Dear colleague,

The second virial coefficient that you measure is a Laplace transform built from the turning points of the pair potential. It fixes the repulsive wall, and of the well it fixes one width at each energy. I derive this for you in six problems, the last of which treats a model of hot hydrogen.

My premises are these. The molecules obey classical statistical mechanics and interact through a spherical pair potential $U(r)$ that is independent of temperature, continuous and piecewise continuously differentiable. It falls strictly from $+\infty$ at $r=0$, crosses zero at $r=\sigma$, reaches its minimum $-\varepsilon$ at $r_m$, and then rises strictly towards zero. At large $r$, $|U|$ is bounded by a constant times $r^{-\nu}$ with $\nu>3$. By the \emph{wall} I mean the region $r<\sigma$, and by the \emph{well} the region $r>\sigma$. With $\beta=1/k_BT$, the coefficient in the molar expansion $PV_m/RT=1+B/V_m+\dots$ is
\begin{equation}
B(T)=2\pi N_A\int_0^\infty\left(1-e^{-\beta U(r)}\right)r^2\,dr .
\label{eq:B}
\end{equation}
I abbreviate $K=2\pi N_A/3$.

\medskip\noindent\textbf{Problem 1.} Rewrite $B$ as an integral over energy in which the temperature appears in the kernel alone.

\emph{Solution.} Integrate Eq.~\eqref{eq:B} by parts. The boundary term $Kr^3(1-e^{-\beta U})$ vanishes at the origin, and it vanishes at infinity because $\nu>3$. Hence
\begin{equation}
B=-K\beta\int_0^\infty r^3\,U'(r)\,e^{-\beta U(r)}\,dr .
\end{equation}
Split the integral at $r_m$. On each side $U$ is monotonic, so $E=U(r)$ can serve as the variable. Call the inverse functions $r_L(E)$ for $r<r_m$ and $r_R(E)$ for $r>r_m$; they are the turning points of radial motion at energy $E$ and zero angular momentum. On the inner branch $E$ runs from $+\infty$ down to $-\varepsilon$, and reversing these limits cancels the minus sign. On the outer branch $E$ runs from $-\varepsilon$ up to $0$, and the sign stays. Therefore
\begin{equation}
B(T)=K\beta\int_{-\varepsilon}^{\infty}D(E)\,e^{-\beta E}\,dE ,
\label{eq:laplace}
\end{equation}
where
\begin{equation}
D(E)=\begin{cases}
r_L^3(E), & E>0,\\
r_L^3(E)-r_R^3(E), & -\varepsilon\le E<0 .
\end{cases}
\label{eq:D}
\end{equation}
As $E$ approaches zero from below, $r_R^3$ diverges no faster than $|E|^{-3/\nu}$, which is integrable. For $E>0$ we have $D<\sigma^3$. The integral thus converges absolutely for every $\beta>0$.

\medskip\noindent\textbf{Problem 2.} Suppose you know $B$ without error on some interval of temperature. Find what this determines about $U$.

\emph{Solution.} Set $D=0$ below $-\varepsilon$. Take two potentials that give the same $B$ on the interval, and let $\varepsilon_0$ be the greater of their depths. With $E'=E+\varepsilon_0$, Eq.~\eqref{eq:laplace} becomes, for each of them,
\begin{equation}
\frac{B\,e^{-\beta\varepsilon_0}}{K\beta}
=\int_0^\infty D(E'-\varepsilon_0)\,e^{-\beta E'}\,dE' .
\end{equation}
This is an ordinary Laplace transform, analytic for $\mathrm{Re}\,\beta>0$. Two analytic functions that agree on an interval agree throughout this half-plane. By Lerch's uniqueness theorem the two functions $D$ then coincide wherever both are continuous, that is, at every $E\ne0$. Conversely, equal $D$ gives equal $B$ at all temperatures. Knowing $B$ is therefore equivalent to knowing $D$.

Now read Eq.~\eqref{eq:D}. For $E>0$ you obtain $r_L=D^{1/3}$, and inverting this monotonic function gives $U(r)$ on the whole wall, together with $\sigma$. For $E<0$ you obtain the width of the well in the variable $r^3$,
\begin{equation}
\Delta(E)=r_R^3(E)-r_L^3(E)=-D(E).
\end{equation}
Since $\Delta>0$ for $-\varepsilon<E<0$, you also obtain the depth: $-\varepsilon$ is the energy below which $D$ vanishes. The well enters $B$ through $\Delta$ only. Adding one and the same function of $E$ to both cubed turning points leaves $B$ unchanged, provided the result is still a potential of our class.

\medskip\noindent\textbf{Problem 3.} Show that this freedom is real by constructing potentials with different $r_m$ and the same $B(T)$ as the Lennard-Jones potential
\begin{equation}
U(r)=4\varepsilon\left(\frac{\sigma}{r}\right)^{6}\left[\left(\frac{\sigma}{r}\right)^{6}-1\right].
\label{eq:LJ}
\end{equation}

\emph{Solution.} The equation $U=E$ is quadratic in $(\sigma/r)^6$, with roots $(1\pm s)/2$, where $s=\sqrt{1+E/\varepsilon}$. Hence
\begin{equation}
r_L^3=\sigma^3\sqrt{\frac{2}{1+s}},\qquad
r_R^3=\sigma^3\sqrt{\frac{2}{1-s}} ,
\label{eq:turn}
\end{equation}
the second for $0\le s<1$. Leave the wall as it is, and for $E<0$ add to both expressions
\begin{equation}
g(E)=\lambda\sigma^3\left(\frac{E}{\varepsilon}\right)^2=\lambda\sigma^3(1-s^2)^2,
\qquad 0\le\lambda\le\tfrac{1}{4} .
\end{equation}
Call the new turning points $\tilde r_L$ and $\tilde r_R$. They define a single well if the first decreases and the second increases with $s$. The first does, because both of its terms decrease. For the second, use $(1-s)^{-3/2}\ge 1+\tfrac{3}{2}s$ and $4\lambda(1-s^2)\le1$:
\begin{equation}
\frac{1}{\sigma^3}\frac{d\tilde r_R^3}{ds}
=\frac{(1-s)^{-3/2}}{\sqrt2}-4\lambda s(1-s^2)
\ge\frac{1+\tfrac{3}{2}s}{\sqrt2}-s>0 .
\end{equation}
Because $g(0)=0$, the inner branch joins the wall at $\sigma$, and the tail keeps its leading $r^{-6}$ term. The branches meet at $s=0$, so the minimum lies at
\begin{equation}
\tilde r_m=\sigma\left(\sqrt2+\lambda\right)^{1/3}.
\label{eq:rm}
\end{equation}
All these potentials have the same $D$ and hence the same $B$ at every temperature. Your data can therefore fix neither the position of the minimum nor the repulsive stretch between $\sigma$ and $r_m$.

Compare the Lennard-Jones potential with the two constructed for $\lambda=1/8$ and $\lambda=1/4$, drawn in the figure as $U/\varepsilon$ against $r/\sigma$. They share the wall and the depth, but the minimum moves from $1.12\,\sigma$ at $\lambda=0$ to $1.19\,\sigma$ at $\lambda=1/4$. At each energy the three wells have the same width in $r^3$, so no measurement of $B$ can tell them apart.

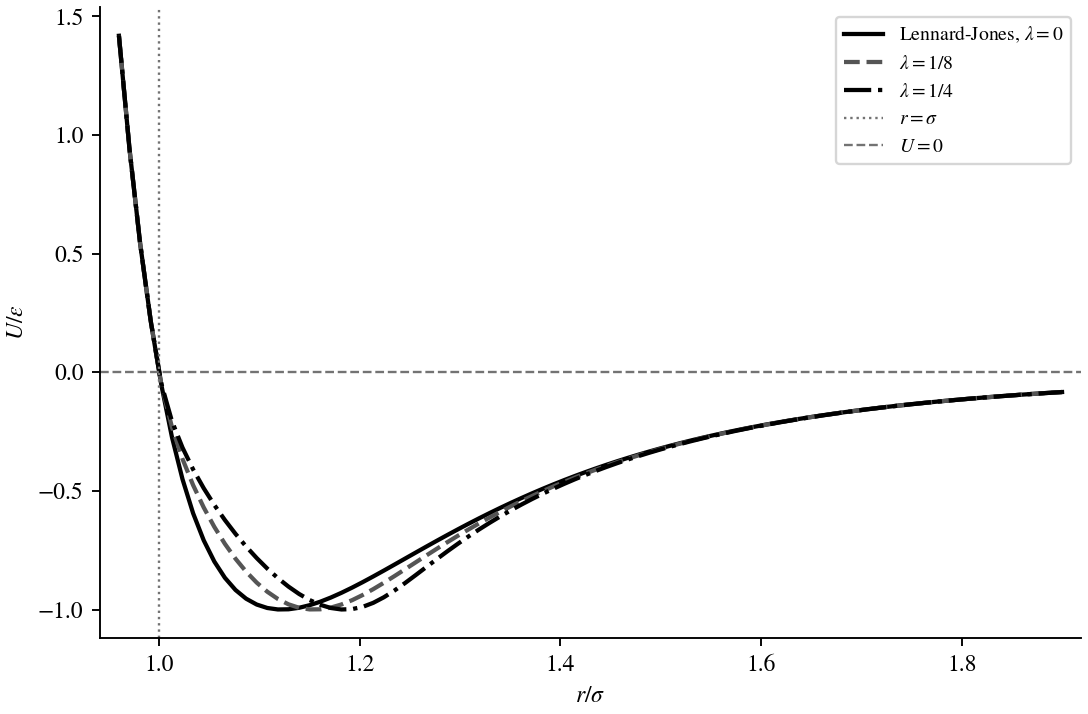

\medskip\noindent\textbf{Problem 4.} Separate the contributions of wall and well, bound the second, and find when the wall dominates at high temperature.

\emph{Solution.} Split Eq.~\eqref{eq:laplace} at $E=0$ and put $x=\beta E$ in the upper part. Then $B=W-A$, with
\begin{equation}
W=K\int_0^\infty r_L^3(xk_BT)\,e^{-x}\,dx,\qquad
A=K\beta\int_{-\varepsilon}^0\Delta(E)\,e^{-\beta E}\,dE .
\label{eq:WA}
\end{equation}
Both terms are positive. Since $r_L$ decreases with energy, $W$ decreases strictly with $T$.

Define the integrated attraction
\begin{equation}
a=K\int_{-\varepsilon}^0\Delta(E)\,dE=-2\pi N_A\int_\sigma^\infty U(r)\,r^2\,dr .
\end{equation}
The two forms are equal because each is $K$ times the area of the well in the plane of $r^3$ and $E$. Inside the well $1\le e^{-\beta E}\le e^{\beta\varepsilon}$, so $\beta a\le A\le\beta a\,e^{\beta\varepsilon}$. The corrected coefficient $\widetilde W=B+\beta a$ therefore satisfies
\begin{equation}
0\le W-\widetilde W\le\Lambda(T),\qquad
\Lambda(T)=\beta a\left(e^{\beta\varepsilon}-1\right).
\label{eq:bound}
\end{equation}
The bound $\Lambda$ decreases with $T$ and behaves as $\beta^2a\varepsilon$ for $k_BT\gg\varepsilon$. Up to this remainder, the whole well acts through the single number $a$.

As $\beta\to0$, $A/\beta$ tends to $a$, while $W/\beta$ tends by monotone convergence to $K\int_0^\infty r_L^3\,dE$. Thus $A/W$ tends to zero if and only if this last integral diverges. For the Lennard-Jones potential it does diverge, since Eq.~\eqref{eq:turn} gives $r_L^3\sim\sigma^3(4\varepsilon/E)^{1/4}$ at large $E$.

For the same potential put $t=\sqrt{-E/\varepsilon}=\sqrt{1-s^2}$. Squaring the difference of the two expressions in Eq.~\eqref{eq:turn} gives $\Delta=2\sigma^3\sqrt{1-t}/t$, and with $|dE|=2\varepsilon t\,dt$,
\begin{equation}
A=4\beta\varepsilon K\sigma^3\int_0^1\sqrt{1-t}\;e^{\beta\varepsilon t^2}\,dt,
\qquad a=\frac{8}{3}\varepsilon K\sigma^3 .
\label{eq:ALJ}
\end{equation}

\medskip\noindent\textbf{Problem 5.} Your data have a finite uncertainty. Find how far up the wall they can reach, and obtain a two-parameter estimate of the wall from two temperatures.

\emph{Solution.} Let two potentials coincide wherever $U\le E_c$, with $E_c>0$. Above $E_c$ both inner turning points lie between $0$ and $r_L(E_c)$, so their cubes differ by less than $r_L^3(E_c)$. Equation~\eqref{eq:laplace} then bounds the difference of the virial coefficients:
\begin{equation}
|\delta B|\le K\,r_L^3(E_c)\,e^{-\beta E_c}.
\label{eq:reach}
\end{equation}
The right side grows with $T$. If it does not exceed your uncertainty at your highest temperature, no change of the wall above $E_c$ moves any of your points by more than that uncertainty.

For the estimate, take as trial wall an inverse power $U\propto r^{-n}$ with $n>3$, that is, $r_L^3=CE^{-p}$ with $p=3/n<1$. The first integral in Eq.~\eqref{eq:WA} becomes a gamma function:
\begin{equation}
W=KC\,\Gamma(1-p)\,(k_BT)^{-p}.
\end{equation}
Values $W_1$ and $W_2$ at temperatures $T_1$ and $T_2$ then fix both parameters:
\begin{equation}
p=\frac{\ln(W_1/W_2)}{\ln(T_2/T_1)},\qquad
r_{\rm fit}^3(E)=\frac{W_1}{K\,\Gamma(1-p)}\left(\frac{k_BT_1}{E}\right)^{p}.
\label{eq:fit}
\end{equation}

\medskip\noindent\textbf{Problem 6.} Model hot H$_2$ as a classical gas of undissociated, structureless spheres with the potential~\eqref{eq:LJ} and the assumed parameters $\varepsilon/k_B=35$~K and $\sigma=0.3$~nm. Assume an uncertainty of $0.2$~cm$^3$/mol in $B$. For measurements at $T_0=500$~K, $T_1=1000$~K and $T_2=2000$~K, decide in what sense the data probe the wall only, and recover the wall.

\emph{Solution.} All the numbers that follow belong to this model. The volume scale is $K\sigma^3=34.05$~cm$^3$/mol. Equations~\eqref{eq:turn}, \eqref{eq:WA}, \eqref{eq:bound} and \eqref{eq:ALJ} give the table, with $W$, $A$, $B$ and $\Lambda$ in cm$^3$/mol.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $W$ & $A$ & $B$ & $A/W$ & $\Lambda$\\
\hline
500 & 23.71 & 6.46 & 17.25 & 0.272 & 0.461\\
1000 & 21.17 & 3.20 & 17.97 & 0.151 & 0.113\\
2000 & 18.66 & 1.60 & 17.06 & 0.086 & 0.028\\
\hline
\end{tabular}
\end{center}

The wall term is the larger one at all three temperatures, and the ratio $A/W$ falls as the gas is heated. Yet $A$ exceeds your uncertainty even at $T_2$. Moreover, $B$ rises and then falls across the table, which the decreasing function $W$ cannot do alone. You must therefore keep the term $\beta a$.

The shape of the well does drop out. At $T_1$, and hence at all higher temperatures, $\Lambda$ is below your uncertainty. Any two wells with the same $a$ and a depth of at most $\varepsilon$, joined to the same wall, then give values of $B$ that differ by less than you can resolve. In this sense the data from $T_1$ upwards probe the wall only, once the one number $a$ is supplied.

Take $a$ from Eq.~\eqref{eq:ALJ} and the tabulated $B$ as error-free readings. Then $\widetilde W=21.15$~cm$^3$/mol at $T_1$ and $18.65$~cm$^3$/mol at $T_2$. Inserting these for $W_1$ and $W_2$ in Eq.~\eqref{eq:fit} gives $n=16.6$ and the following radii, which I set beside the model's own turning points.

\begin{center}
\begin{tabular}{cccc}
\hline
Energy & $E$ (meV) & $r_{\rm fit}$ (nm) & $r_L$ (nm)\\
\hline
$k_BT_1$ & 86.2 & 0.2447 & 0.2469\\
$k_BT_2$ & 172.3 & 0.2347 & 0.2351\\
\hline
\end{tabular}
\end{center}

Both radii are recovered to within one percent. The fitted exponent lies above the model's local exponent $-d\ln U/d\ln r=12\,s/(s-1)$, which is $14.7$ at $k_BT_1$ and $13.8$ at $k_BT_2$. Had you inserted the uncorrected $B$, you would have found $n=40.2$, more than twice either local value.

Setting the right side of Eq.~\eqref{eq:reach} equal to your uncertainty at $T_2$ gives $E_c=4.09\,k_BT_2=0.705$~eV, where $r_L=0.211$~nm. Your data say nothing, within their uncertainty, about the shape of the wall inside that radius, and by Eq.~\eqref{eq:reach} a higher temperature or a smaller uncertainty moves this limit inwards. Neither helps with the minimum: by Eq.~\eqref{eq:rm} it can lie anywhere from $0.337$~nm to $0.356$~nm without changing $B$ at any temperature you choose.